\section*{Velocity uniformity in single-side lapping}

\subsection*{Problem}

A wafer is lapped on one face by a rotating plate. It turns about its own centre, which is held at a fixed distance from the plate axis.
\begin{enumerate}
\item[(a)] Find the velocity of the plate relative to the wafer at every point of the lapped face.
\item[(b)] Show that this velocity is uniform if and only if the two rotation rates are equal.
\item[(c)] For unequal rates, find the speed averaged over one turn of the wafer. Expand it in the rate mismatch and bound the remainder.
\item[(d)] Deduce the thickness error from Preston's law.
\item[(e)] Find the mismatch that a given thickness tolerance allows.
\item[(f)] Evaluate the results for a model of a GaAs wafer of diameter 100 mm on a glass plate.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The plate is flat and turns at a constant angular velocity $\omega_p>0$ about a fixed axis, which is normal to its face and meets it at $O$. The unit vector $\hat{\mathbf z}$ lies along this axis. Angles and angular velocities are positive when counterclockwise as seen from the tip of $\hat{\mathbf z}$.
\item[P2.] The wafer is a disc of radius $R$ whose motion in its plane is a rigid rotation. It turns at a constant angular velocity $\omega_w$, of either sign, about a fixed parallel axis through its centre $C$. The offset $e=OC$ is positive. The plate has a radius of at least $e+R$, so the whole wafer face lies on it.
\item[P3.] The contact pressure $p$ is uniform over the wafer face and stays constant throughout the run.
\item[P4.] The local thickness $h$ obeys Preston's law, $\mathrm{d}h/\mathrm{d}t=-Kpv$, where $v$ is the local relative speed and the coefficient $K$ is constant in space and time. The back face loses no material. The initial thickness $h_0$ is uniform and exceeds the greatest depth removed.
\end{enumerate}
Parts (a) to (c) use P1 and P2; parts (d) to (f) use all four premises. The laboratory $x$ axis points from $O$ to $C$, so the vector from $O$ to $C$ is $\mathbf e=e\,\hat{\mathbf x}$. A point of the wafer face lies at $\mathbf r=r(\cos\varphi,\sin\varphi)$ from $C$, with $0\le r\le R$ and with $\varphi$ measured from the laboratory $x$ axis. We define
\begin{equation}
\Omega=\omega_p-\omega_w,\qquad v_0=\omega_p e,\qquad
q=\frac{(\omega_p-\omega_w)\,r}{\omega_p e},\qquad
Q=\frac{(\omega_p-\omega_w)\,R}{\omega_p e}.
\label{eq:defs}
\end{equation}
Thus $q$ is a dimensionless mismatch proportional to the radius, and $Q$ is its value at the rim.

\subsection*{(a) Relative velocity}

In a rigid rotation at angular velocity $\omega$, a point displaced by $\mathbf s$ from the axis moves with velocity $\omega\,\hat{\mathbf z}\times\mathbf s$. The wafer point is displaced by $\mathbf r$ from the wafer axis, and the plate point touching it is displaced by $\mathbf e+\mathbf r$ from the plate axis. The velocity of the plate relative to the wafer is therefore
\begin{equation}
\mathbf v=\omega_p\,\hat{\mathbf z}\times(\mathbf e+\mathbf r)-\omega_w\,\hat{\mathbf z}\times\mathbf r
=v_0\,\hat{\mathbf y}+\Omega\,\hat{\mathbf z}\times\mathbf r .
\label{eq:vec}
\end{equation}
It is the sum of a uniform translation and a rotation about $C$ at the difference of the two rates. Its components are
\begin{equation}
v_x=-\Omega r\sin\varphi,\qquad v_y=v_0+\Omega r\cos\varphi .
\label{eq:comp}
\end{equation}
Squaring and adding gives
\begin{equation}
v^2=v_0^2+2v_0\Omega r\cos\varphi+\Omega^2r^2 .
\label{eq:vsq}
\end{equation}
Since $v_0>0$ and $\Omega r=v_0q$, the speed is
\begin{equation}
v(r,\varphi)=v_0\sqrt{1+2q\cos\varphi+q^2}.
\label{eq:speed}
\end{equation}
At the centre it equals $v_0$, whatever the wafer rate. On a circle of radius $r$ its extremes occur at $\cos\varphi=\pm1$; for $|q|\le1$ they are $v_0(1-|q|)$ and $v_0(1+|q|)$.

\subsection*{(b) Condition for uniformity}

By Eq.~\eqref{eq:vec}, the relative velocities at two points of the face differ by
\begin{equation}
\mathbf v(\mathbf r_1)-\mathbf v(\mathbf r_2)=\Omega\,\hat{\mathbf z}\times(\mathbf r_1-\mathbf r_2).
\label{eq:diff}
\end{equation}
The separation is perpendicular to $\hat{\mathbf z}$, so this difference has magnitude $|\Omega|\,|\mathbf r_1-\mathbf r_2|$. If $\Omega=0$, it vanishes for every pair of points. Conversely, if it vanishes for one pair of distinct points, then $\Omega=0$. Hence
\begin{equation}
\boxed{\;\mathbf v\ \text{is uniform}\iff\omega_w=\omega_p,
\quad\text{and then}\quad\mathbf v=\omega_p e\,\hat{\mathbf y}\;}
\label{eq:uniform}
\end{equation}

The weaker demand of a uniform speed leads to the same condition. Adding Eq.~\eqref{eq:vsq} for two diametrically opposite points cancels the cosine:
\begin{equation}
v^2(r,\varphi)+v^2(r,\varphi+\pi)=2v_0^2+2\Omega^2r^2 .
\end{equation}
A uniform speed must equal its central value $v_0$, so the left side is $2v_0^2$, and any $r>0$ then forces $\Omega=0$.

\subsection*{(c) Turn-averaged speed}

\paragraph{Reduction to an angular average.}
Let $\omega_w\ne0$. A material point of the wafer keeps its radius, while its laboratory angle advances as $\varphi=\varphi_0+\omega_wt$. In one period $T=2\pi/|\omega_w|$ it sweeps the full circle at a constant rate. The time average of Eq.~\eqref{eq:speed} is therefore an average over angle:
\begin{equation}
\bar v(r)=\frac1T\int_0^T v\,\mathrm{d}t=v_0F(q),\qquad
F(q)=\frac1{2\pi}\int_0^{2\pi}\sqrt{1+2q\cos\varphi+q^2}\;\mathrm{d}\varphi .
\label{eq:F}
\end{equation}
The integrand is periodic, so the starting angle $\varphi_0$ drops out. The shift $\varphi\to\varphi+\pi$ has the same effect as reversing the sign of $q$, so $F(-q)=F(q)$.

\paragraph{Closed form.}
Because $F$ is even, we may replace $q$ by $|q|$. The identity $\cos\varphi=1-2\sin^2(\varphi/2)$ gives
\begin{equation}
1+2|q|\cos\varphi+q^2=(1+|q|)^2\left[1-m\sin^2\frac{\varphi}{2}\right],\qquad
m=\frac{4|q|}{(1+|q|)^2}.
\end{equation}
Substitute $\theta=\varphi/2$. The integrand is symmetric about $\theta=\pi/2$, so the range from $0$ to $\pi$ contributes twice the range from $0$ to $\pi/2$, and
\begin{equation}
F(q)=\frac2\pi\,(1+|q|)\,E(m),\qquad
E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\;\mathrm{d}\theta .
\label{eq:ell}
\end{equation}
Here $E$ is the complete elliptic integral of the second kind, written with the parameter $m$, the square of the modulus.

\paragraph{Series.}
For $|q|<1$, factor the radicand:
\begin{equation}
1+2q\cos\varphi+q^2=\bigl[1+q\exp(\mathrm{i}\varphi)\bigr]\bigl[1+q\exp(-\mathrm{i}\varphi)\bigr].
\end{equation}
The two factors are complex conjugates with positive real part. Their principal square roots are thus conjugates too, and their product is the positive root required in Eq.~\eqref{eq:F}. Each root has a binomial series with coefficients
\begin{equation}
c_n=\binom{1/2}{n},\qquad c_0=1,\quad c_1=\frac12,\quad c_2=-\frac18,\quad c_3=\frac1{16}.
\end{equation}
The recurrence $c_{n+1}=c_n(\tfrac12-n)/(n+1)$ shows that $|c_n|\le1$. Both series therefore converge absolutely and uniformly in $\varphi$, and we may multiply them and integrate term by term:
\begin{equation}
F(q)=\sum_{n=0}^{\infty}\sum_{k=0}^{\infty}c_nc_k\,q^{n+k}\,
\frac1{2\pi}\int_0^{2\pi}\exp\bigl[\mathrm{i}(n-k)\varphi\bigr]\,\mathrm{d}\varphi .
\end{equation}
The average of the exponential is $1$ for $n=k$ and $0$ otherwise, which leaves
\begin{equation}
F(q)=\sum_{n=0}^{\infty}c_n^2\,q^{2n}
=1+\frac{q^2}{4}+\frac{q^4}{64}+\frac{q^6}{256}+\cdots .
\label{eq:series}
\end{equation}
The turn-averaged speed is thus
\begin{equation}
\boxed{\;\bar v(r)=\omega_p e\left[1+\frac{q^2}{4}+O(q^4)\right],\qquad
q=\frac{(\omega_p-\omega_w)\,r}{\omega_p e}\;}
\label{eq:mean}
\end{equation}

Direct expansion of Eq.~\eqref{eq:speed} identifies the origin of the quadratic term:
\begin{equation}
\frac{v}{v_0}=1+q\cos\varphi+\frac{q^2}{2}\sin^2\varphi+O(q^3).
\end{equation}
By Eq.~\eqref{eq:comp}, the linear term is the change in the component along the central velocity, and it averages to zero over a turn. The quadratic term is $v_x^2/(2v_0^2)$, from the transverse component. Since $\sin^2\varphi$ averages to $1/2$, it contributes $q^2/4$.

\paragraph{Remainder.}
At $q=1$ the integrand of Eq.~\eqref{eq:F} is $2|\cos(\varphi/2)|$, so $F(1)=4/\pi$. The function $F$ is continuous, and no term of Eq.~\eqref{eq:series} is negative. Letting $q$ rise to $1$, the monotone convergence theorem gives $\sum_n c_n^2=4/\pi$, so the series also holds at $|q|=1$. The remainder after the quadratic term is $q^4\sum_{n\ge2}c_n^2q^{2n-4}$. For $|q|\le1$ this last sum is at least its first term and at most its value at $|q|=1$. Hence
\begin{equation}
\frac{q^4}{64}\le F(q)-1-\frac{q^2}{4}\le b\,q^4,\qquad
b=\frac4\pi-\frac54=0.0232,\qquad |q|\le1 .
\label{eq:bound}
\end{equation}

For $|q|>1$, taking $q^2$ out of the radicand in Eq.~\eqref{eq:F} gives $F(q)=|q|\,F(1/q)>1$. Together with Eq.~\eqref{eq:series}, this shows that $F(q)>1$ for every $q\ne0$. With unequal rates, the averaged speed at any radius $r>0$ therefore exceeds the speed at the centre.

\subsection*{(d) Preston thickness error}

Let the run last a whole number $N$ of wafer turns, $t=NT$. By P3 and P4 the product $Kp$ is constant, so the depth removed at a material point is $Kp$ times the time integral of its relative speed. Equation~\eqref{eq:F} gives
\begin{equation}
h(r)=h_0-Kp\,\bar v(r)\,t=h_0-d_0F(q),\qquad d_0=Kp\,\omega_p e\,t ,
\label{eq:profile}
\end{equation}
where $d_0$ is the depth removed at the centre. The profile has rotational symmetry. For equal rates, $q=0$ at every radius, and the wafer thins uniformly by $d_0$.

Now take $0<|Q|\le1$. By Eq.~\eqref{eq:series}, $F$ increases with $|q|$, so the wafer is thickest at the centre and thinnest at the rim. Define the thickness error $\Delta h$ as the greatest thickness minus the least. Then
\begin{equation}
\Delta h=h(0)-h(R)=d_0\,[F(Q)-1].
\label{eq:error}
\end{equation}
Its leading term, of second order in $Q$, is
\begin{equation}
\boxed{\;\Delta h_2=\frac{d_0Q^2}{4}
=\frac{Kp\,t\,(\omega_p-\omega_w)^2R^2}{4\,\omega_p e}\;}
\label{eq:lead}
\end{equation}
Since $q=Qr/R$, the thickness profile to this order is the parabola $h(r)=h(0)-\Delta h_2\,(r/R)^2$. Dividing Eq.~\eqref{eq:bound} at $q=Q$ by $Q^2/4$ bounds the relative excess of the full error over its leading term:
\begin{equation}
\frac{Q^2}{16}\le\frac{\Delta h}{\Delta h_2}-1\le4bQ^2 .
\label{eq:excess}
\end{equation}

Because $F$ is even, a wafer that turns too fast acquires the same profile as one that turns too slowly by the same amount, provided each completes whole turns and $d_0$ is the same. At fixed $d_0$ the error is independent of $K$ and $p$. At fixed $d_0$ and fixed ratio $\omega_w/\omega_p$, the leading term is proportional to $(R/e)^2$.

The case $\omega_w=0$, excluded in (c), follows directly from Eq.~\eqref{eq:speed}. Each material point keeps its angle, $q=r/e$, and the depth removed is $d_0\sqrt{1+2q\cos\varphi+q^2}$. For $R\le e$ its extremes are $d_0(1\pm R/e)$, at the rim points farthest from and nearest to $O$. A wafer that does not turn therefore has the error $2d_0R/e$, which is of first order in $R/e$.

\subsection*{(e) Allowed mismatch}

Require $\Delta h\le\delta$ for a run of whole turns with $|Q|\le1$. Write $\eta=\delta/d_0$ and take $0<\eta\le4/\pi-1$. By Eq.~\eqref{eq:excess}, $\Delta h\ge\Delta h_2$, so a necessary condition is $Q^2/4\le\eta$, that is,
\begin{equation}
\frac{|\omega_p-\omega_w|}{\omega_p}\le\frac{2e}{R}\sqrt\eta .
\label{eq:nec}
\end{equation}
By the upper bound in Eq.~\eqref{eq:bound}, a sufficient condition is $Q^2/4+bQ^4\le\eta$. The left side increases with $Q^2$ and reaches $4/\pi-1$ at $Q^2=1$, so equality occurs within the range $|Q|\le1$. The positive root of this quadratic in $Q^2$ is
\begin{equation}
Q_s^2=\frac{\sqrt{1+64b\eta}-1}{8b}=\frac{8\eta}{1+\sqrt{1+64b\eta}} .
\end{equation}
The tolerance is therefore met whenever
\begin{equation}
\frac{|\omega_p-\omega_w|}{\omega_p}\le\frac eR\,Q_s .
\label{eq:suf}
\end{equation}
As $\eta\to0$, the ratio of the two limits in Eqs.~\eqref{eq:nec} and \eqref{eq:suf} tends to $1$.

\subsection*{(f) Numerical illustration}

The GaAs wafer has radius $R=50$ mm and lies on the glass plate at an offset $e=100$ mm, so P2 requires a plate radius of at least 150 mm. The plate makes $\omega_p/2\pi=1$ turn per second, and the wafer makes $\omega_w/2\pi=0.7$ turns per second in the same sense. The pressure is $p=5$ kPa, the run lasts $t=2400$ s, and the tolerance is $\delta=0.1\;\mu$m. For the Preston coefficient we take an assumed model value $K=0.01\;\mathrm{GPa}^{-1}$. The depths, thickness errors and mismatch limits below rest on this value and are results of the model.

The run contains $N=1680$ whole wafer turns. Equation~\eqref{eq:defs} gives
\begin{equation}
v_0=0.6283\;\mathrm{m/s},\qquad Q=0.150,
\end{equation}
so the conditions of part (d) hold. During each turn the speed at a rim point swings between 0.534 m/s and 0.723 m/s. Its average, from Eqs.~\eqref{eq:F} and \eqref{eq:ell}, is 0.6319 m/s, which exceeds the central speed by 0.563\,\%.

Equations~\eqref{eq:profile}, \eqref{eq:lead} and \eqref{eq:error} give
\begin{equation}
d_0=75.4\;\mu\mathrm{m},\qquad
\Delta h_2=0.4241\;\mu\mathrm{m},\qquad
\Delta h=0.4247\;\mu\mathrm{m}.
\end{equation}
The full error exceeds its leading term by 0.1414\,\%, between the bounds of 0.1406\,\% and 0.2092\,\% set by Eq.~\eqref{eq:excess}. The rim ends thinner than the centre by more than the tolerance.

The tolerance corresponds to $\eta=0.133\,\%$, within the range required in (e). For the rate difference $|\omega_p-\omega_w|/2\pi$, the necessary limit \eqref{eq:nec} is 0.14567 turns per second and the sufficient limit \eqref{eq:suf} is 0.14564 turns per second. At the same plate rate and central removal, a run of whole turns therefore meets the tolerance when the wafer rate lies within the latter amount of the plate rate, that is, between about 0.854 and 1.146 turns per second.

The thickness error $\Delta h$ of the model is plotted against the wafer rate for runs of whole turns, with the plate rate held at 1 turn per second, $R=50$ mm, $e=100$ mm and $d_0=75.4\;\mu$m. It vanishes at equal rates and rises symmetrically on either side, and on this scale it cannot be told apart from the parabola $\Delta h_2$. Between the two marked rates, given by the sufficient limit, it stays below the tolerance $\delta=0.1\;\mu$m.

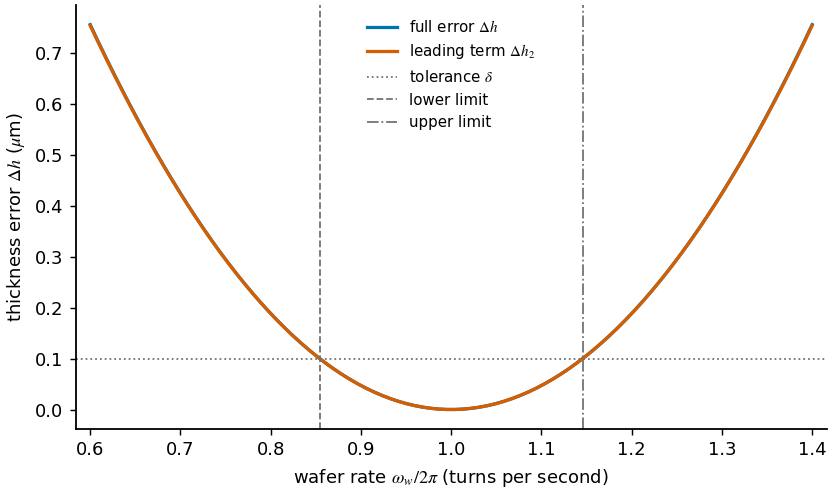

